# Counting crossings to find an energy splitting

Take a proton in a symmetric quartic double well, with rough model values for a site between two oxygens in SiO₂. Let it evolve for an imaginary time $T$. The kernels $G_+$ and $G_-$ sum over paths that start at one minimum and end at the same or the opposite one.

**Count crossings.** A path returns after an even number of crossings and changes wells after an odd number. Well-separated crossings are independent, so $n$ of them contribute $q^n/n!$, where $q=KTe^{-S/\hbar}$. Here $S$ is the action of one crossing and $K$ its fluctuation prefactor, $K_0$ to leading order. Hence

$$\frac{G_-}{G_+}=\frac{q+q^3/3!+\dots}{1+q^2/2!+\dots}\to\tanh q .$$

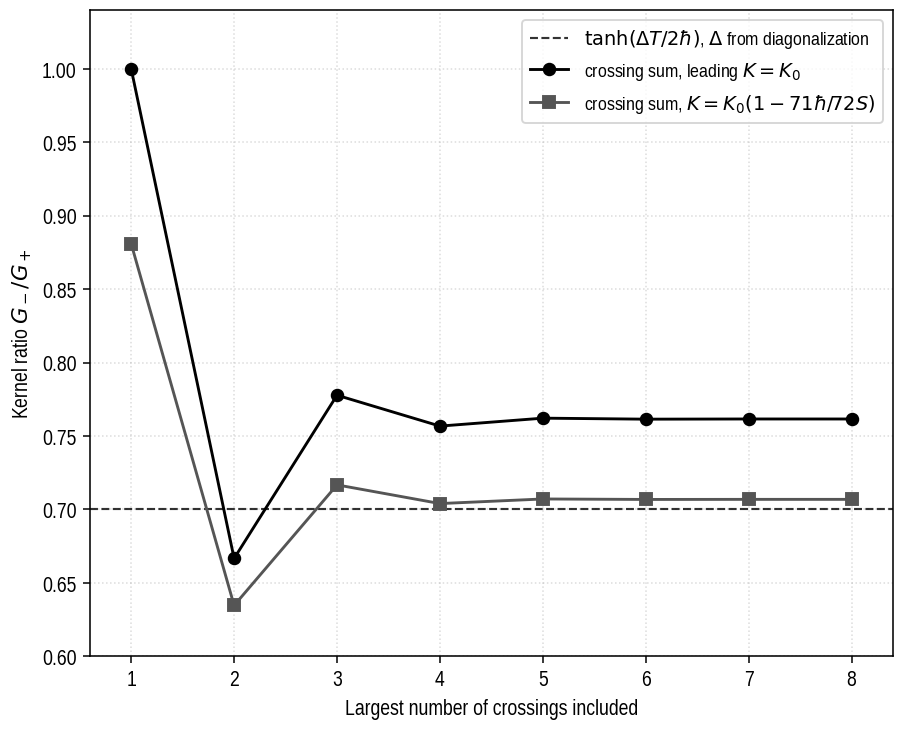

**Follow the zigzag.** With at most one crossing, the ratio is $q$ itself, so the leftmost marker of each curve reads off its $q$. For the black curve, $T$ has been chosen to make this 1. Each even term then enlarges the denominator and each odd term the numerator: down, up, down. The factorials soon flatten both curves.

**Bring in the energies.** Over a long $T$ only the lowest two states survive, with nearly equal weights at the minima. Their splitting $\Delta$ gives $G_-/G_+=\tanh(\Delta T/2\hbar)$. Comparing the two expressions, $q=\Delta T/2\hbar$: a count of crossings and a difference of energy levels are the same number.

**Use the link.** Read the height of the dashed line and take its inverse hyperbolic tangent. The result, about 0.87, is the diagonalized splitting as a fraction of the leading estimate, $6.50\times10^{-4}$ eV. The splitting is therefore about $5.6\times10^{-4}$ eV.

**Locate the error.** The black curve passes closer to the dashed line at two crossings than on its plateau, but only because truncation happens to offset an overlarge $K_0$. Further crossings cannot repair the plateau. Correcting the weight of each crossing does most of the work, as the grey curve shows.